# Precursor survival in a linearly heated gas stream

A precursor carried through a warming zone decomposes at a rate that rises with the gas temperature. The problems below find the fraction that survives when the temperature rises linearly in time, and apply the result to a model of triethylgallium in a reactor inlet. They rest on four premises.

1. The gas is an ideal mixture at constant pressure, and the precursor is dilute in an inert carrier.
2. A parcel of gas is uniform and exchanges no molecules with its neighbours or with the walls.
3. The precursor disappears by one irreversible first-order step with rate constant $k(T)=A\exp(-E/RT)$. The prefactor $A$ and the molar activation energy $E$ are positive constants, $R$ is the molar gas constant and $T$ is the absolute temperature.
4. The temperature of the parcel is prescribed and is unaffected by the reaction. Unless a problem states otherwise, $T=T_0+bt$, with a constant heating rate $b>0$.

The conversion $X$ is the fraction of the precursor that has decomposed, so $1-X$ is the surviving fraction. The subscript 0 marks values at the start of heating, $t=0$.

## Problem 1. Separate decomposition from expansion

A parcel expands as it warms. Find its surviving fraction for an arbitrary temperature history, and relate that fraction to the mole fraction $y$ and the molar concentration $c$ of the precursor.

**Solution.** Let the parcel contain $n$ moles of precursor in a volume $V$. The reaction removes $kc$ moles per unit volume and time, and $c=n/V$, so

$$\frac{dn}{dt}=-kcV=-kn .$$

The volume has cancelled. Integrating with $n/n_0=1-X$ gives

$$D\equiv-\ln(1-X)=\int_0^t k\big(T(t')\big)\,dt' . \tag{1}$$

We call $D$ the decay exponent. The surviving fraction is $e^{-D}$.

Suppose that each decomposition adds a net number $\nu$ of molecules to the gas. The total amount of gas then grows by the factor $1+\nu y_0X$, and

$$\frac{y}{y_0}=\frac{1-X}{1+\nu y_0X}.$$

In the dilute limit, $\nu y_0\ll1$, the denominator tends to 1. At pressure $P$ the concentration is $c=yP/RT$, so

$$\frac{y}{y_0}=1-X,\qquad \frac{c}{c_0}=\frac{T_0}{T}\,(1-X).$$

The mole fraction therefore measures survival directly. The concentration carries the additional factor $T_0/T$ and falls on heating even when nothing reacts.

## Problem 2. Reduce the linear ramp to one integral

For $T=T_0+bt$, write $D$ as the difference between a term belonging to the current temperature and a term belonging to the starting temperature. Identify the time scale that multiplies the rate constant.

**Solution.** On the ramp, $dt'=dT'/b$. Introduce $u=E/RT'$, for which $dT'=-(E/R)\,du/u^2$, and define

$$x=\frac{E}{RT},\qquad x_0=\frac{E}{RT_0}>x .$$

Equation (1) becomes

$$D=\frac1b\int_{T_0}^{T}k(T')\,dT'=\frac{AE}{bR}\int_x^{x_0}\frac{e^{-u}}{u^2}\,du . \tag{2}$$

The integral from $x$ to $x_0$ is the integral from $x$ to infinity minus the integral from $x_0$ to infinity. In integrals of this kind the shift $u=x+s$ takes the strong temperature dependence outside. For any $m>0$,

$$\int_x^\infty\frac{e^{-u}}{u^m}\,du=\frac{e^{-x}}{x^m}\,J_m(x),\qquad J_m(x)=\int_0^\infty\frac{e^{-s}\,ds}{(1+s/x)^m}. \tag{3}$$

Take $m=2$, and use $Ae^{-x}=k(T)$ and $E/(Rx^2)=RT^2/E$. The result is

$$D=G(T)-G(T_0),\qquad G(T)=\frac{RT^2}{bE}\,k(T)\,J_2(x). \tag{4}$$

The factor in front of $k$ is a time,

$$\tau=\frac{RT^2}{bE},\qquad\text{with}\qquad \frac{d\ln k}{dt}=\frac{bE}{RT^2}=\frac1\tau .$$

Thus $\tau$ is the local time scale on which the rate constant grows by a factor $e$. During that time the gas warms by $b\tau=RT^2/E$. Two things remain to be found: the factor $J_2$ and the size of the starting term $G(T_0)$.

## Problem 3. Expand the integral and bound the remainder

Expand $J_2(x)$ in powers of $1/x=RT/E$, and find the sign and a bound for the error made by stopping after any term.

**Solution.** For $s>0$ the factor $(1+s/x)^{-m}$ lies between 0 and 1, and $e^{-s}$ integrates to 1. Hence $0<J_m<1$. One integration by parts gives

$$J_m=\Big[-e^{-s}(1+s/x)^{-m}\Big]_0^\infty-\frac mx\int_0^\infty\frac{e^{-s}\,ds}{(1+s/x)^{m+1}}=1-\frac mx\,J_{m+1}. \tag{5}$$

Apply this relation repeatedly, starting from $m=2$:

$$J_2=1-\frac2x\,J_3=1-\frac2x+\frac6{x^2}\,J_4=1-\frac2x+\frac6{x^2}-\frac{24}{x^3}\,J_5 .$$

After $N$ steps,

$$J_2=\sum_{j=0}^{N-1}\frac{(-1)^j(j+1)!}{x^j}+\frac{(-1)^N(N+1)!}{x^N}\,J_{N+2}.$$

Because $0<J_{N+2}<1$, the remainder has the sign of the first omitted term and is smaller than that term in magnitude. For $N=2$,

$$1-\frac2x<J_2<1-\frac2x+\frac6{x^2}. \tag{6}$$

The magnitudes of terms $j+1$ and $j$ stand in the ratio $(j+2)/x$. At fixed $x$ the terms grow once $j+2$ exceeds $x$, so the infinite series diverges. It is an asymptotic series: with a fixed number of terms, the error tends to zero as $x$ increases. The table compares the bounds (6) with numerical integration of (3).

| $x$ | Lower bound | $J_2$ by integration | Upper bound |
|---|---|---|---|
| 10 | 0.8000 | 0.8437 | 0.8600 |
| 20 | 0.9000 | 0.9126 | 0.9150 |
| 30 | 0.9333 | 0.9392 | 0.9400 |

## Problem 4. Bound the cold start and assemble the result

Show that the ratio $r=G(T_0)/G(T)$ is smaller than $k(T_0)/k(T)$. Combine this with Problem 3 to obtain the survival law with error bounds. How cold must the start be for $r$ to stay below a tolerance $\eta$, where $0<\eta<1$?

**Solution.** Put $\Delta=x_0-x>0$ and shift the integration variable by $\Delta$. For any $m>0$,

$$\int_{x_0}^\infty\frac{e^{-u}}{u^m}\,du=e^{-\Delta}\int_x^\infty\frac{e^{-u}}{(u+\Delta)^m}\,du<e^{-\Delta}\int_x^\infty\frac{e^{-u}}{u^m}\,du .$$

The factor $e^{-\Delta}$ equals $k(T_0)/k(T)$. With $m=2$ this proves

$$0<r<\frac{k(T_0)}{k(T)}. \tag{7}$$

Equation (4) now reads $D=\tau k\,J_2\,(1-r)$. Inserting the expansion of $J_2$ gives the survival law

$$\boxed{\;-\ln(1-X)=\frac{RT^2}{bE}\,k(T)\left[1-\frac{2RT}{E}+\delta\right]\;} \tag{8}$$

with $\delta=6J_4/x^2-rJ_2$. Both $J_4$ and $J_2$ lie between 0 and 1, so

$$-\frac{k(T_0)}{k(T)}<\delta<6\left(\frac{RT}{E}\right)^2 . \tag{9}$$

Equations (8) and (9) hold under the four premises for every $T>T_0$. Setting $\delta=0$ gives what we call the two-term law. By (9), it is accurate when $RT/E\ll1$ and $k(T_0)\ll k(T)$.

By (7), a sufficient condition for $r<\eta$ is $\Delta\ge\ln(1/\eta)$, or

$$T_0\le\frac{T}{1+(RT/E)\ln(1/\eta)}. \tag{10}$$

At given $b$ and $T$, every starting temperature that meets (10) gives a decay exponent within the fraction $\eta$ of $G(T)$. For any start, the whole ramp decomposes the precursor as much as a hold at its final temperature for the time $D/k(T)=\tau J_2\,(1-r)$.

## Problem 5. Find the temperature for a specified loss

A process tolerates a conversion $X_*$. Find the temperature $T_*$ at which the parcel reaches it, and the dependence of $T_*$ on the heating rate.

**Solution.** Put $D_*=-\ln(1-X_*)$. By (2), $D$ rises steadily from zero and without limit as $T$ increases, so there is one such temperature. Take a start cold enough for $r$ to be dropped. Then (4) gives

$$x^2e^x=\Lambda\,J_2(x),\qquad \Lambda=\frac{AE}{bRD_*}.$$

Take the square root and divide by 2:

$$\frac x2\,e^{x/2}=\frac12\sqrt{\Lambda J_2}.$$

The principal branch of the Lambert function $W$, defined by $W(a)\,e^{W(a)}=a$, inverts the left side. A first estimate uses $J_2\approx1$. Provided that it gives $x_1\gg2$, a second estimate uses the two-term value of $J_2$ at $x_1$:

$$x_1=2W\!\left(\tfrac12\sqrt\Lambda\right),\qquad x_2=2W\!\left(\tfrac12\sqrt{\Lambda\,(1-2/x_1)}\right),\qquad T_*\approx\frac{E}{Rx_2}. \tag{11}$$

For the dependence on heating rate, write (2) as $bD_*=\int_{T_0}^{T_*}k\,dT'$ and differentiate at fixed $D_*$ and $T_0$. This gives $D_*\,db=k(T_*)\,dT_*$, and therefore

$$\frac{dT_*}{d\ln b}=\frac{bD_*}{k(T_*)}=\frac{RT_*^2}{E}\,J_2\,(1-r). \tag{12}$$

Faster heating moves a given loss to a higher temperature. Since $J_2(1-r)<1$, the relative change of $T_*$ is less than $RT_*/E$ times the relative change of $b$.

## Problem 6. Connect the heating rate to the flow

Gas moves in steady plug flow, with one velocity over each cross-section, along a duct of constant area. It enters at $z=0$ with velocity $v_0$ and temperature $T_0$, and leaves at $z=L$ with temperature $T_L>T_0$.

(a) Which temperature profile gives a constant heating rate, and what is that rate?

(b) What replaces (8) if the temperature is instead linear in $z$?

**Solution.** (a) In the dilute limit the total molar flux $Pv/RT$ is the same at every position, so $v=v_0T/T_0$. A parcel warms at the rate

$$\frac{dT}{dt}=v\,\frac{dT}{dz}=\frac{v_0}{2T_0}\,\frac{d(T^2)}{dz}.$$

This rate is constant when $T^2$ is linear in $z$. The end temperatures then fix both the profile and the rate:

$$T^2=T_0^2+\left(T_L^2-T_0^2\right)\frac zL,\qquad b=\frac{v_0\left(T_L^2-T_0^2\right)}{2T_0L}. \tag{13}$$

The transit time is $t_L=(T_L-T_0)/b$.

(b) With a constant gradient, the heating rate is proportional to $v$ and hence to $T$. It equals $b_LT/T_L$, where the exit value is

$$b_L=\frac{v_0T_L\,(T_L-T_0)}{T_0L}=\frac{2T_L}{T_L+T_0}\,b$$

and $b$ is the rate in (13). Put $dt=T_L\,dT/(b_LT)$ into (1), and write $x_L=E/RT_L$. At the exit,

$$D_{\rm lin}=\frac{AT_L}{b_L}\int_{x_L}^{x_0}\frac{e^{-u}}{u}\,du .$$

This is the case $m=1$ of (3). By the inequality of Problem 4, the starting term is less than the fraction $k(T_0)/k(T_L)$ of the exit term. Dropping it and using (5) gives

$$D_{\rm lin}\approx\frac{RT_L^2}{b_LE}\,k(T_L)\,J_1(x_L),\qquad J_1=1-\frac1{x_L}+\frac{2}{x_L^2}\,J_3 . \tag{14}$$

The leading term has the form of (8), with the heating rate taken at the exit. The first correction is $-RT_L/E$ in place of $-2RT_L/E$.

## Problem 7. Triethylgallium in an inlet warming zone

A carrier gas brings dilute triethylgallium, $\mathrm{Ga(C_2H_5)_3}$, into a warming zone of length 5 cm. The gas enters at 300 K with a velocity of 0.2 m/s and leaves at 750 K, following the profile (13).

Represent the decomposition by a model first-order step with the assumed parameters $A$ = 1 × 10¹⁵ s⁻¹ and $E$ = 190 kJ/mol. All results in this problem and the next belong to that model and are not measured properties of triethylgallium.

(a) Find the surviving fraction at the exit, with error bounds.

(b) How far could the starting temperature be raised, at the same $b$ and $T_L$, with $r$ still guaranteed to be below $\eta$ = 0.001?

(c) Find the surviving fraction for a profile linear in $z$ between the same end temperatures.

**Solution.** (a) Equation (13) and the definitions of Problem 2 give the following values.

| Quantity | Value |
|---|---|
| Heating rate $b$ | 3150 K/s |
| Transit time $t_L$ | 143 ms |
| $x_L=E/RT_L$ | 30.47 |
| Rate constant $k(T_L)$ | 58.5 s⁻¹ |
| Temperature scale $RT_L^2/E$ | 24.6 K |
| Time scale $\tau$ at the exit | 7.81 ms |
| Leading term $\tau k(T_L)$ | 0.4575 |
| Correction factor $1-2/x_L$ | 0.9344 |

The two-term law gives $D$ = 0.4275. The surviving fraction is $y/y_0=e^{-D}$ = 0.652, so the model loses 34.8% of its triethylgallium in the zone. Expansion lowers the concentration further, to $c/c_0$ = 0.261.

In (9), the series bound $6/x_L^2$ is 0.00646 and the cold-start bound $k(T_0)/k(T_L)$ is 1.4 × 10⁻²⁰. The cold start is thus negligible beside the series bound. The two limits on $\delta$ place the surviving fraction between 0.6502 and 0.6522.

Numerical integration of (1) gives $D$ = 0.4301 and a surviving fraction of 0.6505, inside these limits. The leading term alone overestimates $D$ by 6.4%, and the two-term law underestimates it by 0.61%.

The equivalent hold at the exit temperature, $D/k(T_L)$, lasts 7.30 ms. This is 5.1% of the transit time.

(b) Condition (10) allows any start up to 611 K. Preheating the gas to that temperature, with the precursor intact at the start and the same heating rate afterwards, changes the exit value of $D$ by less than the fraction $\eta$.

(c) For the profile linear in $z$, the exit heating rate is $b_L$ = 4500 K/s. Equation (14) with $J_1\approx1-1/x_L$ gives $D_{\rm lin}$ = 0.310 and a surviving fraction of 0.734. More precursor survives than in (a), because the gas crosses the hottest temperature interval faster. The two zones share their length, inlet velocity and end temperatures, so the difference comes from the shape of the profile.

## Problem 8. Keep the triethylgallium loss within a limit

Return to the profile (13) and the model of Problem 7. The permitted loss is $X_*$ = 1%.

(a) At what temperature and position does the gas reach this loss?

(b) What inlet velocity meets the limit at the exit if the temperature profile is held fixed?

(c) What exit temperature meets the limit at the original velocity and length?

**Solution.** (a) The limit corresponds to $D_*$ = 0.01005, so $\Lambda$ = 7.22 × 10¹⁷. Equation (11) gives $x_1$ = 34.06 and $x_2$ = 34.01, and hence $T_*$ = 672.0 K. Solving (2) numerically, with the starting term kept, gives 671.9 K.

Inverting the profile (13) gives the position

$$z_*=L\,\frac{T_*^2-T_0^2}{T_L^2-T_0^2},$$

which is 3.83 cm from the entrance. The loss stays within the limit up to that point. The remaining 1.17 cm of the zone raise it to 34.8%.

(b) At a fixed profile, (13) makes $b$ proportional to $v_0$, and (2) makes $D$ inversely proportional to $b$. Doubling the velocity halves $D$ and replaces the surviving fraction by its square root, 0.808. Meeting the limit requires the velocity to rise by the factor $D/D_*$ = 42.5, to 8.5 m/s.

Equation (12) expresses the same dependence in terms of temperature. At the original flow, $T_*$ rises by 18.7 K per unit increase of $\ln b$, while it has to move by 78 K to reach the exit temperature.

(c) Lowering $T_L$ at fixed $v_0$ and $L$ also lowers the heating rate. Inserting $b$ from (13) into the two-term law gives one equation for the new exit temperature:

$$\frac{2T_0L}{v_0\left(T_L^2-T_0^2\right)}\;\frac{RT_L^2}{E}\;A\,e^{-E/RT_L}\left(1-\frac{2RT_L}{E}\right)=D_* .$$

Its root is $T_L$ = 666.6 K, for which the heating rate is 2363 K/s. Numerical integration of (1) along this ramp gives a loss of 1.005%. In the model inlet, lowering the exit temperature by 83 K therefore protects the triethylgallium as much as multiplying the flow velocity by 43.

The plot below shows the model's exit loss from the two-term law against $T_L$ at three inlet velocities, for the profile (13) with $T_0$ = 300 K and $L$ = 5 cm held fixed. While the loss is small, it rises steeply with $T_L$ but falls only in inverse proportion to $v_0$. The curve for 0.2 m/s crosses the 1% limit at 666.6 K, and it takes 8.5 m/s to move the crossing to the original exit temperature of 750 K.

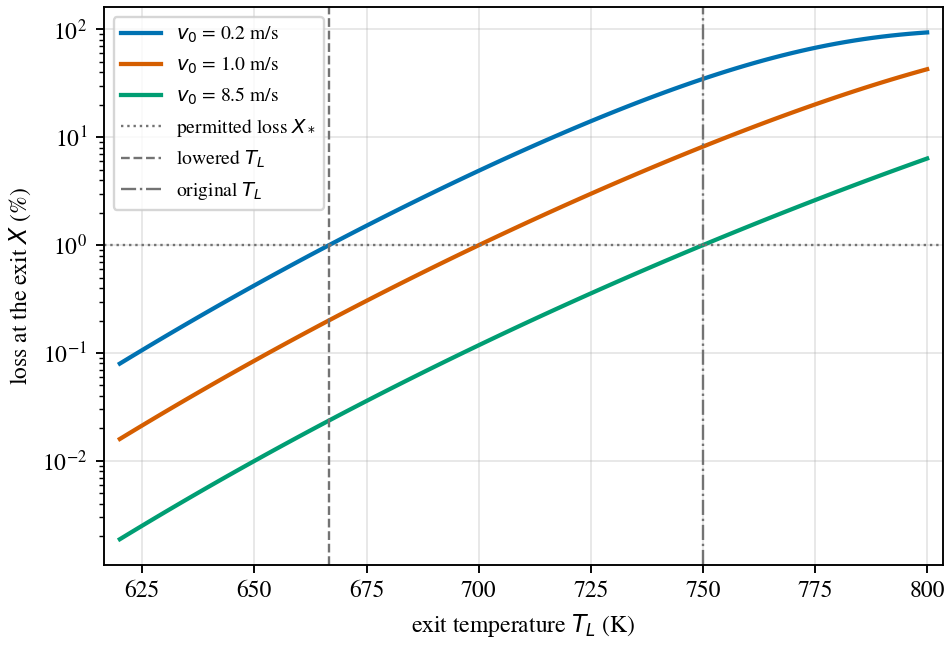

